# Precursor utilisation in pulsed-pressure CVD

A valve admits a short pulse of precursor into an evacuated reactor. The surfaces and the pump then compete for the same molecules. The fraction of the pulse that has been deposited by time $t$ is

$$
U(t)=\frac{k_sA/V}{k_sA/V+1/\tau}\left[1-e^{-(k_sA/V+1/\tau)\,t}\right].
$$

Here $k_s$ is the first-order surface rate coefficient (a velocity), $A$ the depositing area, $V$ the gas volume and $\tau$ the pumping time. This page derives the formula, extends it to long pulses and pulse trains, and relates it to the pressure trace. It closes with a model of aluminium isopropoxide pulses for alumina.

## Premises and conventions

Amounts are counted in molecules. $N(t)$ is the number of precursor molecules in the gas, $D(t)$ the number consumed by deposition and $E(t)$ the number removed by the pump.

1. **Instantaneous pulse.** At $t=0$ the reactor receives $N_0$ precursor molecules. It holds no other gas at that moment, and nothing enters afterwards.
2. **Good mixing.** The precursor number density is $c=N/V$ everywhere, including next to the surfaces and at the pump port.
3. **Constant conditions.** Gas and surfaces share one constant temperature $T$, and $V$ and $A$ are constant.
4. **Constant pumping speed.** The pump removes a gas volume $S$ per unit time, measured at reactor conditions. The pumping time is defined as $\tau=V/S$.
5. **First-order deposition.** Every part of the area $A$ consumes precursor irreversibly at the rate $k_sc$ per unit area, with constant $k_s$. There is no reaction in the gas and no store of adsorbed precursor.

The area $A$ includes every surface that deposits, so hot walls count as well as the wafer. Since $k_sc$ is the same at every point of $A$, a wafer of area $A_w$ receives the share $A_w/A$ of the deposit. Its own utilisation is therefore $(A_w/A)\,U(t)$.

### Where the rate coefficient comes from

The surface coefficient can be expressed through a reaction probability $\gamma$, the fraction of arriving molecules that deposit. Take the molecules arriving at the surface to have the Maxwell velocity distribution at temperature $T$. With $v$ the velocity component towards the surface and $m$ the molecular mass, the arriving flux is

$$
c\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv
=c\sqrt{\frac{k_BT}{2\pi m}}=\frac{c\bar v}{4},
\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}} .
$$

The integral follows from $\int_0^\infty v\,e^{-av^2}dv=1/(2a)$ with $a=m/2k_BT$. Multiplying the flux by $\gamma$ gives the consumption per unit area, so

$$
k_s=\frac{\gamma\bar v}{4}.
$$

The rest of the derivation needs $k_s$ to be constant, but it does not depend on this expression for it.

## Step 1: the gas-phase balance

During a short time $dt$ the pump removes the volume $S\,dt$. By good mixing this volume contains

$$
cS\,dt=\frac{N}{V}S\,dt=\frac{N}{\tau}\,dt
$$

precursor molecules. In the same interval the surfaces consume

$$
k_scA\,dt=\frac{k_sA}{V}N\,dt=\kappa N\,dt,
\qquad \kappa\equiv\frac{k_sA}{V}.
$$

Nothing enters after the pulse, so these two losses account for the whole change in $N$:

$$
\frac{dN}{dt}=-\lambda N,\qquad \lambda\equiv\kappa+\frac1\tau .
$$

To solve this equation, multiply by $e^{\lambda t}$. The product rule then gives

$$
\frac{d}{dt}\left(Ne^{\lambda t}\right)=e^{\lambda t}\left(\frac{dN}{dt}+\lambda N\right)=0 .
$$

Thus $Ne^{\lambda t}$ keeps its initial value $N_0$, and

$$
N(t)=N_0e^{-\lambda t}.
$$

The two rates add. The precursor lifetime $1/\lambda$ is consequently shorter than both the pumping time $\tau$ and the deposition time $1/\kappa$.

## Step 2: the deposited fraction

The deposit grows at the rate at which the surfaces consume precursor, $dD/dt=\kappa N$. With $D(0)=0$,

$$
D(t)=\kappa N_0\int_0^t e^{-\lambda s}\,ds
=N_0\frac{\kappa}{\lambda}\left(1-e^{-\lambda t}\right).
$$

Dividing by $N_0$ gives

$$
U(t)=\frac{D(t)}{N_0}=\frac{\kappa}{\kappa+1/\tau}\left[1-e^{-(\kappa+1/\tau)t}\right],
$$

which is the stated result once $\kappa=k_sA/V$ is put back.

## Step 3: closing the account

The pump line receives molecules at the rate $N/\tau$. The same integral gives

$$
\frac{E(t)}{N_0}=\frac{1}{\lambda\tau}\left(1-e^{-\lambda t}\right).
$$

Because $\kappa/\lambda+1/(\lambda\tau)=1$, the three fractions add up to one:

$$
\frac{N+D+E}{N_0}=e^{-\lambda t}+\left(1-e^{-\lambda t}\right)=1 .
$$

Dividing $D$ by $E$ shows that deposited and pumped amounts keep a fixed ratio at every $t>0$:

$$
\frac{D}{E}=\kappa\tau\equiv\Theta .
$$

The limits of $U(t)$ show the role of each process.

- **Early times.** The slope at $t=0$ is $dU/dt=\kappa$. The initial deposition rate does not depend on the pumping time.
- **Closed pump valve.** As $\tau\to\infty$, $U(t)\to1-e^{-\kappa t}$, and all the precursor is eventually deposited.
- **Inert surface.** As $k_s\to0$ at fixed $\tau$, $U(t)\to0$.
- **Long times with pumping.** As $t\to\infty$, the fraction approaches

$$
U_\infty=\frac{\kappa}{\lambda}=\frac{\Theta}{1+\Theta}=\frac{k_sA}{k_sA+S}.
$$

The last form follows from $\Theta=(k_sA/V)(V/S)=k_sA/S$. The volume has cancelled. At fixed $k_s$, $A$ and $S$, a larger chamber leaves the final utilisation unchanged and lengthens the lifetime, since $1/\lambda=V/(k_sA+S)$.

## Choosing the pumping speed

Solving the expression for $U_\infty$ for the pumping speed gives

$$
S=k_sA\,\frac{1-U_\infty}{U_\infty}.
$$

A higher target utilisation therefore requires a lower pumping speed. The price is a slower clearing of the reactor. From $U_\infty=\kappa/\lambda$ we have $\lambda=\kappa/U_\infty$, so the time until a fraction $\varepsilon$ of the pulse remains in the gas is

$$
t_\varepsilon=\frac1\lambda\ln\frac1\varepsilon=\frac{U_\infty}{\kappa}\ln\frac1\varepsilon .
$$

At fixed $\kappa$ the clearing time is proportional to the final utilisation.

## Pulses of finite length and pulse trains

### Finite length

Let the valve deliver $N_0$ molecules at a rate $f(t)$ over a finite time, starting from a reactor free of precursor. Keep premises 2 to 5. The balance becomes

$$
\frac{dN}{dt}=f(t)-\lambda N .
$$

After the valve closes, $N$ decays exponentially, so it vanishes at both ends of the interval from $0$ to $\infty$. Integrating the balance over that interval gives

$$
0=N_0-\lambda\int_0^\infty N\,dt .
$$

The total deposit is then $\kappa\int_0^\infty N\,dt=(\kappa/\lambda)N_0=U_\infty N_0$. The shape of the pulse affects when the film grows, but not the final fraction deposited.

### Repetition

Now let equal instantaneous pulses follow each other with period $t_c$. Write $q=e^{-\lambda t_c}$ for the fraction of gas-phase precursor that survives one period, and $N_j$ for the number present just after pulse $j$. The survivors of one cycle join the next pulse:

$$
N_{j+1}=N_0+qN_j,\qquad N_1=N_0 .
$$

The solution is the geometric sum

$$
N_j=N_0\left(1+q+\dots+q^{j-1}\right)=N_0\frac{1-q^j}{1-q}.
$$

During a cycle that starts with $N_j$ molecules, Step 2 gives a deposit of $(\kappa/\lambda)(1-q)N_j$. Per injected pulse this is

$$
\frac{\Delta D_j}{N_0}=U_\infty\left(1-q^j\right).
$$

For $j=1$ this equals $U(t_c)$, as it must. For large $j$ it tends to $U_\infty$, whatever the period. In the repeating state, precursor left over from one cycle has the same chance of depositing as fresh precursor. A short period mixes successive pulses without lowering the utilisation per pulse.

## What the pressure trace shows

The pressure gauge counts all gas, including by-products. Let each precursor molecule consumed release $\nu$ gas molecules at once. Let these be inert, well mixed and pumped with the same speed $S$, and let the gas be ideal. The total number $G$ of gas molecules then obeys

$$
\frac{dG}{dt}=-\frac G\tau+(\nu-1)\kappa N,\qquad G(0)=N_0 .
$$

The factor $\nu-1$ appears because each event removes one molecule and adds $\nu$. Multiplying by $e^{t/\tau}$ and inserting $N=N_0e^{-\kappa t}e^{-t/\tau}$ gives

$$
\frac{d}{dt}\left(Ge^{t/\tau}\right)=(\nu-1)\kappa N_0e^{-\kappa t}.
$$

Integrate from zero and use $p=Gk_BT/V$, with $p_0$ the pressure just after the pulse:

$$
\frac{p(t)}{p_0}=e^{-t/\tau}\left[1+(\nu-1)\left(1-e^{-\kappa t}\right)\right].
$$

If $\nu=1$, the trace is $e^{-t/\tau}$ for any deposition rate, and it contains no information about utilisation. For $\nu\neq1$ the area under the trace does contain it. Integrating the balance for $G$ from $0$ to $\infty$ gives

$$
-N_0=-\frac1\tau\int_0^\infty G\,dt+(\nu-1)U_\infty N_0 ,
$$

and therefore

$$
U_\infty=\frac{1}{\nu-1}\left[\frac{1}{p_0\tau}\int_0^\infty p\,dt-1\right].
$$

The trace can also rise before it falls. Its derivative is

$$
\frac{dp}{dt}=p_0e^{-t/\tau}\left[(\nu-1)\lambda e^{-\kappa t}-\frac{\nu}{\tau}\right].
$$

For $\nu>1$ the bracket decreases steadily with time. It starts positive if $(\nu-1)\lambda>\nu/\tau$, which is the same condition as $(\nu-1)\Theta>1$. The pressure then has one maximum, at

$$
t_m=\frac1\kappa\ln\frac{(\nu-1)(1+\Theta)}{\nu}.
$$

## Numerical illustration: aluminium isopropoxide pulses for alumina

The model vapour consists of single $\mathrm{Al(OC_3H_7)_3}$ molecules of mass 204.2 amu. The assumed overall surface reaction is

$$
2\,\mathrm{Al(OC_3H_7)_3}\rightarrow\mathrm{Al_2O_3}+6\,\mathrm{C_3H_6}+3\,\mathrm{H_2O}.
$$

Two precursor molecules release nine gas molecules, so $\nu=$ 4.5. The reaction probability is assumed to be $\gamma=$ 0.001, and the film density is assumed to be $\rho=$ 3.0 g/cm³. The results below belong to this model.

| Condition | Value |
|---|---|
| Temperature $T$ | 700 K |
| Gas volume $V$ | 2000 cm³ |
| Depositing area $A$ | 200 cm² |
| Wafer area $A_w$, part of $A$ | 100 cm² |
| Pumping speed $S$ | 1000 cm³/s |
| Pressure just after the first pulse $p_0$ | 10 Pa |
| Pulse period $t_c$ | 3 s |

**Rates.** The mean molecular speed is $\bar v=$ 269 m/s, which gives $k_s=$ 6.74 cm/s. The deposition rate is $\kappa=k_sA/V=$ 0.674 s⁻¹. The pumping time is $\tau=V/S=$ 2 s, so $\lambda=$ 1.17 s⁻¹ and $\Theta=$ 1.35.

**First pulse.** At the end of the first period, the injected precursor is divided as follows.

| Destination | Fraction of the pulse |
|---|---|
| Deposited, $U(t_c)$ | 0.557 |
| Pumped away, $E(t_c)/N_0$ | 0.413 |
| Still in the gas, $q$ | 0.0296 |

**Repeating state.** The deposited fraction per pulse tends to $U_\infty=$ 0.574. The wafer's share of it is $(A_w/A)U_\infty=$ 0.287.

**Film thickness.** One pulse contains $N_0=p_0V/k_BT=$ 2.07 × 10¹⁸ molecules. Each deposited molecule supplies one aluminium atom, and each $\mathrm{Al_2O_3}$ unit, of mass $m_f=$ 102.0 amu, needs two. The thickness added per pulse in the repeating state is therefore

$$
h=\frac{U_\infty N_0m_f}{2\rho A},
$$

which comes to 1.68 nm.

**Pressure trace.** Here $(\nu-1)\Theta=$ 4.71, which exceeds 1. After the first pulse the pressure therefore rises, reaching a maximum of 16.5 Pa at $t_m=$ 0.894 s.

**A higher target.** For a final utilisation of 0.8, the pumping speed must be reduced to 337 cm³/s. The fraction of a pulse still in the gas after one period then rises from 0.0296 to 0.0800: the better utilisation is paid for with a less completely cleared reactor.

Reducing the pumping speed from 1000 to 337 cm³/s lifts the plateau of the deposited fraction from 0.574 to 0.8, while with the pump valve closed the fraction approaches 1. The curves show $U(t)$ for a single instantaneous pulse, with $T=$ 700 K, $V=$ 2000 cm³, $A=$ 200 cm² and $\gamma=$ 0.001 held fixed. All three start with the same slope $\kappa$ and separate only later, as pumping depletes the gas at different rates.

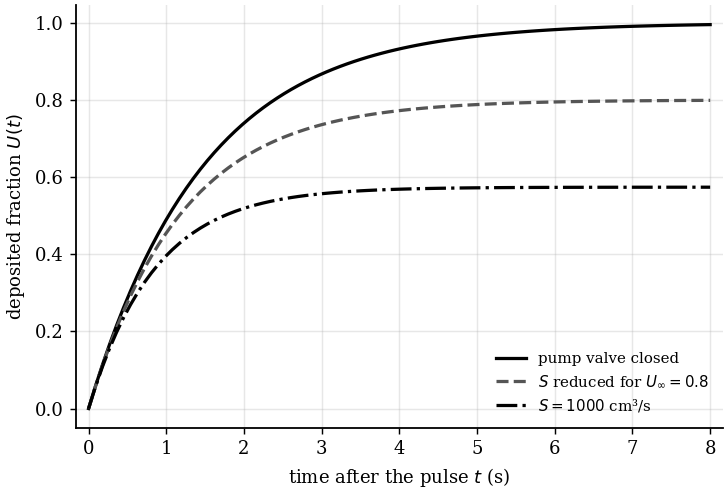

